\section*{Boundary-limited magnon conductivity of a ferromagnet}

\subsection*{Statement}

A ferromagnet with one isotropic magnon branch $E(k)=\Delta+Dk^2$, in which every magnon has the same mean free path $l$, conducts heat at zero gap with
\begin{equation}
\kappa_0=\frac{\zeta(3)\,k_B^3T^2\,l}{\pi^2\hbar D}. \label{main}
\end{equation}
A gap $\Delta\ge 0$ reduces this to
\begin{equation}
\frac{\kappa(\delta)}{\kappa_0}=\frac{\delta^2\,\mathrm{Li}_1(e^{-\delta})+4\delta\,\mathrm{Li}_2(e^{-\delta})+6\,\mathrm{Li}_3(e^{-\delta})}{6\,\zeta(3)},\qquad \delta=\frac{\Delta}{k_BT}, \label{gap}
\end{equation}
which for $\delta\to\infty$ approaches $\delta^2e^{-\delta}/[6\zeta(3)]$.  For heat crossing a film of thickness $d$ without internal scattering, between faces that absorb all arriving magnons and emit thermally, $l=3d/4$.

\paragraph{Conventions and premises.} The stiffness $D$ has the dimension energy times length squared. Both $D$ and $\Delta$ are independent of temperature. The magnon number is not conserved, so the chemical potential is zero and the equilibrium occupation is $n=1/(e^{E/k_BT}-1)$. The quadratic dispersion holds for all magnons that carry appreciable heat, and the wavevector integrals are extended to infinity. The group speed is $v=\hbar^{-1}dE/dk=2Dk/\hbar$. The conductivity $\kappa$ is defined by $q=-\kappa\,dT/dz$, where $q$ is the heat flux along $z$. The polylogarithm is $\mathrm{Li}_s(a)=\sum_{m\ge1}a^m/m^s$, so that $\mathrm{Li}_1(a)=-\ln(1-a)$ and $\mathrm{Li}_3(1)=\zeta(3)$.

\subsection*{Problem 1. The kinetic integral}

Show that, in linear response and in the relaxation-time approximation,
\begin{equation}
\kappa=\frac{l}{3}\,A,\qquad A=\int\frac{d^3k}{(2\pi)^3}\,E\,v\,\frac{\partial n}{\partial T}. \label{kin}
\end{equation}

\paragraph{Solution.} Let $\theta$ be the angle between the wavevector and $z$. The steady Boltzmann equation balances drift against relaxation of the deviation $n_1$ from local equilibrium, with relaxation time $l/v$:
\begin{equation}
v\cos\theta\,\frac{\partial n}{\partial T}\frac{dT}{dz}=-\frac{v}{l}\,n_1 .
\end{equation}
The speed cancels, which leaves
\begin{equation}
n_1=-l\cos\theta\,\frac{\partial n}{\partial T}\frac{dT}{dz}.
\end{equation}
At zero chemical potential each magnon carries the heat $E$. The equilibrium part of the distribution is even in $\cos\theta$ and carries no net flux, so
\begin{equation}
q=\int\frac{d^3k}{(2\pi)^3}\,E\,v\cos\theta\;n_1
=-l\,\frac{dT}{dz}\int\frac{d^3k}{(2\pi)^3}\,E\,v\cos^2\theta\,\frac{\partial n}{\partial T}.
\end{equation}
The average of $\cos^2\theta$ over the sphere is $1/3$. Comparison with $q=-\kappa\,dT/dz$ gives \eqref{kin}.

\subsection*{Problem 2. Reduction to one dimensionless integral}

Show that
\begin{equation}
\kappa=\frac{k_B^3T^2\,l}{6\pi^2\hbar D}\,J(\delta),\qquad
J(\delta)=\int_\delta^\infty\frac{(x-\delta)\,x^2e^x}{(e^x-1)^2}\,dx. \label{J}
\end{equation}

\paragraph{Solution.} With $d^3k\to4\pi k^2dk$, equation \eqref{kin} becomes
\begin{equation}
\kappa=\frac{l}{6\pi^2}\int_0^\infty k^2\,v\,E\,\frac{\partial n}{\partial T}\,dk .
\end{equation}
The definition of the group speed gives $v\,dk=dE/\hbar$, and the dispersion gives $k^2=(E-\Delta)/D$. Hence
\begin{equation}
k^2v\,dk=\frac{(E-\Delta)\,dE}{\hbar D}.
\end{equation}
Set $x=E/k_BT$. Differentiating the Bose function at fixed $E$ yields
\begin{equation}
E\,\frac{\partial n}{\partial T}=k_B\,\frac{x^2e^x}{(e^x-1)^2}.
\end{equation}
Finally $(E-\Delta)\,dE=(k_BT)^2(x-\delta)\,dx$, and the lower limit $k=0$ corresponds to $x=\delta$. Collecting the factors gives \eqref{J}. The stiffness enters through the prefactor as $1/D$: the speed at a given $k$ grows with $D$, but the factor $k^2\,v\,dk$ at a given energy falls as $1/D$.

\subsection*{Problem 3. The gapless conductivity}

Show that $J(0)=6\,\zeta(3)$, which proves \eqref{main}.

\paragraph{Solution.} Since $e^x/(e^x-1)^2=-\dfrac{d}{dx}\dfrac{1}{e^x-1}$, integration by parts gives
\begin{equation}
J(0)=\int_0^\infty\frac{x^3e^x}{(e^x-1)^2}\,dx=3\int_0^\infty\frac{x^2}{e^x-1}\,dx .
\end{equation}
The boundary term $x^3/(e^x-1)$ vanishes at both ends. Expanding $1/(e^x-1)=\sum_{m\ge1}e^{-mx}$ and integrating term by term, with $\int_0^\infty x^2e^{-mx}dx=2/m^3$, gives
\begin{equation}
J(0)=3\sum_{m=1}^\infty\frac{2}{m^3}=6\,\zeta(3).
\end{equation}
Inserting this in \eqref{J} cancels the factor 6 and leaves \eqref{main}.

\subsection*{Problem 4. Origin of the square of the temperature}

Show that at zero gap the magnon heat capacity per volume is
\begin{equation}
C=\frac{15\,\zeta(5/2)}{32\,\pi^{3/2}}\,k_B\left(\frac{k_BT}{D}\right)^{3/2}, \label{C}
\end{equation}
and that $\kappa_0=\frac13C\bar v\,l$ with the mean speed
\begin{equation}
\bar v=\frac{32\,\zeta(3)}{5\sqrt\pi\,\zeta(5/2)}\,\frac{\sqrt{Dk_BT}}{\hbar}. \label{vbar}
\end{equation}

\paragraph{Solution.} The energy density is
\begin{equation}
U=\int_0^\infty\frac{k^2dk}{2\pi^2}\,\frac{Dk^2}{e^{Dk^2/k_BT}-1}
=\frac{(k_BT)^{5/2}}{4\pi^2D^{3/2}}\int_0^\infty\frac{x^{3/2}}{e^x-1}\,dx .
\end{equation}
The last integral equals $\Gamma(5/2)\,\zeta(5/2)$, with $\Gamma(5/2)=3\sqrt\pi/4$. Differentiation with respect to $T$ multiplies $U$ by $5/(2T)$ and gives \eqref{C}. Define $\bar v=3\kappa_0/(Cl)$, which is the average of $v$ weighted with each mode's contribution to $C$. Dividing \eqref{main} by \eqref{C} then gives \eqref{vbar}. The square in $\kappa_0\propto T^2$ is thus the product of $C\propto T^{3/2}$ and $\bar v\propto T^{1/2}$.

\subsection*{Problem 5. The effect of a gap}

Prove \eqref{gap}. Show also that, with $P(\delta)=\delta^2+4\delta+6$ and $\delta>0$,
\begin{equation}
e^{-\delta}P(\delta)<J(\delta)<\frac{e^{-\delta}P(\delta)}{1-e^{-\delta}}, \label{bounds}
\end{equation}
and find the temperature dependence of $\kappa$ at fixed $\Delta$ when $\Delta\gg k_BT$.

\paragraph{Solution.} Integrate \eqref{J} by parts as in Problem 3. The function $(x-\delta)x^2$ vanishes at $x=\delta$ and has the derivative $3x^2-2\delta x$, so
\begin{equation}
J(\delta)=\int_\delta^\infty\frac{3x^2-2\delta x}{e^x-1}\,dx .
\end{equation}
The integrand is positive for $x\ge\delta$, so the expansion in $e^{-mx}$ may be integrated term by term:
\begin{equation}
\int_\delta^\infty(3x^2-2\delta x)\,e^{-mx}dx
=e^{-m\delta}\left(\frac{\delta^2}{m}+\frac{4\delta}{m^2}+\frac{6}{m^3}\right).
\end{equation}
Summation over $m$ produces the three polylogarithms, and division by $J(0)=6\zeta(3)$ gives \eqref{gap}.

All terms of the sum are positive, and the term $m=1$ is $e^{-\delta}P(\delta)$. This is the lower bound in \eqref{bounds}. For $m\ge2$ each bracket is smaller than $P(\delta)$, so the sum is smaller than $P(\delta)\sum_{m\ge1}e^{-m\delta}$. This geometric series gives the upper bound. The two bounds differ by the factor $1/(1-e^{-\delta})$, which tends to 1 for $\delta\to\infty$. Hence $J\to e^{-\delta}P(\delta)$ in that limit, and because $P(\delta)/\delta^2\to1$,
\begin{equation}
\kappa\to\frac{k_B\,\Delta^2\,l}{6\pi^2\hbar D}\,e^{-\Delta/k_BT}\qquad(\Delta/k_BT\to\infty).
\end{equation}
The factor $T^2$ of \eqref{J} has cancelled against $\delta^2$, so at fixed gap and fixed $l$ the leading prefactor does not depend on temperature.

The reduction of $J(\delta)$ to its term $m=1$, and then of $P(\delta)$ to $\delta^2$, is compared in the plot with the full ratio \eqref{gap}, which depends on $\delta$ alone. The term $m=1$ soon merges with the full curve, whereas the leading form approaches it slowly and at $\delta=10$ still gives only 0.68 of the full value.

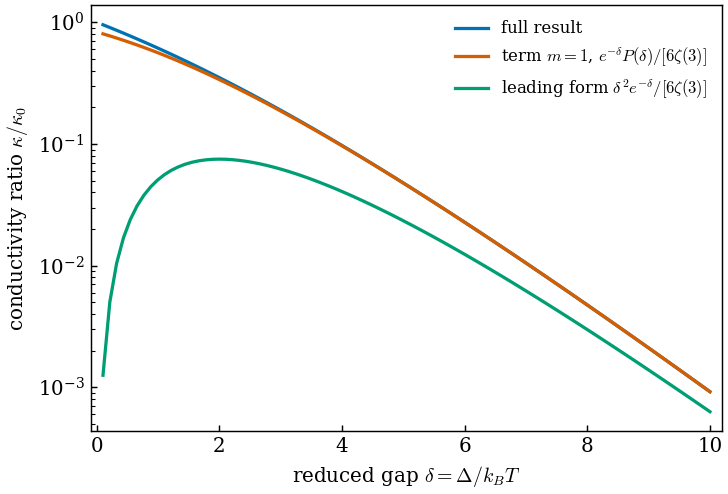

The polynomial also changes the logarithmic slope. For the term $m=1$,
\begin{equation}
-\frac{d}{d\delta}\ln\left[e^{-\delta}P(\delta)\right]=1-\frac{2\delta+4}{\delta^2+4\delta+6}.
\end{equation}
This is less than 1 at every finite $\delta$. 

\subsection*{Problem 6. The mean free path set by a film}

Heat crosses a film of thickness $d$. The faces are held at $T+\delta T$ and $T$, with $\delta T\ll T$. Each face absorbs every magnon that reaches it and emits magnons with the equilibrium occupation at its own temperature. No scattering occurs inside. Define the effective conductivity $\kappa=qd/\delta T$, and show that it equals \eqref{kin} with
\begin{equation}
l=\frac{3d}{4}. \label{casimir}
\end{equation}

\paragraph{Solution.} Magnons moving away from the hot face have the occupation $n(T+\delta T)$, and those moving towards it have $n(T)$. By symmetry both fluxes are integrals over a hemisphere, and their difference to first order is
\begin{equation}
q=\delta T\int_{\cos\theta>0}\frac{d^3k}{(2\pi)^3}\,E\,v\cos\theta\,\frac{\partial n}{\partial T}.
\end{equation}
Relative to the full sphere the angular factor is $\frac12\int_0^1\mu\,d\mu=\frac14$, where $\mu=\cos\theta$. Thus $q=A\,\delta T/4$ and $\kappa=Ad/4$. Equating this to $Al/3$ gives \eqref{casimir}.

The result contains neither $k$ nor $\Delta$, so one value of $l$ serves all magnons, with or without a gap. The conductance per area, $G=\kappa/d=A/4$, is independent of thickness.

\subsection*{Problem 7. A lithium ferrite film}

A film of lithium ferrite, LiFe$_5$O$_8$, has the thickness $d=$ 1000 nm and the temperature $T=$ 2 K. It is represented by a model with a single quadratic branch, an assumed stiffness $D=$ 500 meV\,\AA$^2$ and an assumed $g$ factor of 2. The gap is taken as $\Delta=g\mu_BB$, with anisotropy and dipolar terms set to zero. Heat crosses the film under the premises of Problem 6. Find the magnon conductivity at $B=0$ and its reduction in fields up to 10 T.

\paragraph{Solution.} Equation \eqref{casimir} gives $l=$ 750 nm. Equation \eqref{main} then gives
\begin{center}
$\kappa_0=$ 0.0114 W/(m\,K),
\end{center}
and the conductance per area is $G=\kappa_0/d=$ 1.14 W/(cm$^2$\,K). The mean speed \eqref{vbar} is 4560 m/s.

The integrals over $k$ require many standing-wave levels across the film below the thermal wavenumber $k_T=\sqrt{k_BT/D}$. In the model $k_T$ is 59.1 times the level spacing $\pi/d$.

At $B=$ 7 T the gap is 0.810 meV, while $k_BT$ is 0.172 meV. Equation \eqref{gap} gives the following values.

\begin{center}
\begin{tabular}{ccccc}
$B$ (T) & $\delta$ & $\kappa/\kappa_0$ & $e^{-\delta}$ & $\kappa$ (W/(m\,K))\\ \hline
1 & 0.672 & 0.725 & 0.511 & 0.00825\\
4 & 2.69 & 0.231 & 0.0681 & 0.00263\\
7 & 4.70 & 0.0592 & 0.00908 & 6.74 × 10⁻⁴\\
10 & 6.72 & 0.0131 & 0.00121 & 1.49 × 10⁻⁴
\end{tabular}
\end{center}

In every row the conductivity ratio exceeds the bare exponential, as the polynomial in \eqref{bounds} leads one to expect at large $\delta$. A tenfold reduction requires $\delta=$ 3.96, whereas a bare exponential would require $\ln 10=$ 2.30. The corresponding field is 5.89 T at the stated temperature, and it scales in proportion to $T$ because the required $\delta$ is a fixed number.

The ratio $\kappa/\kappa_0$ depends on $g$, $B$ and $T$ but not on $D$ or $d$. The assumed stiffness therefore affects the absolute conductivities in the table, in proportion to $1/D$, and leaves the field suppression unchanged.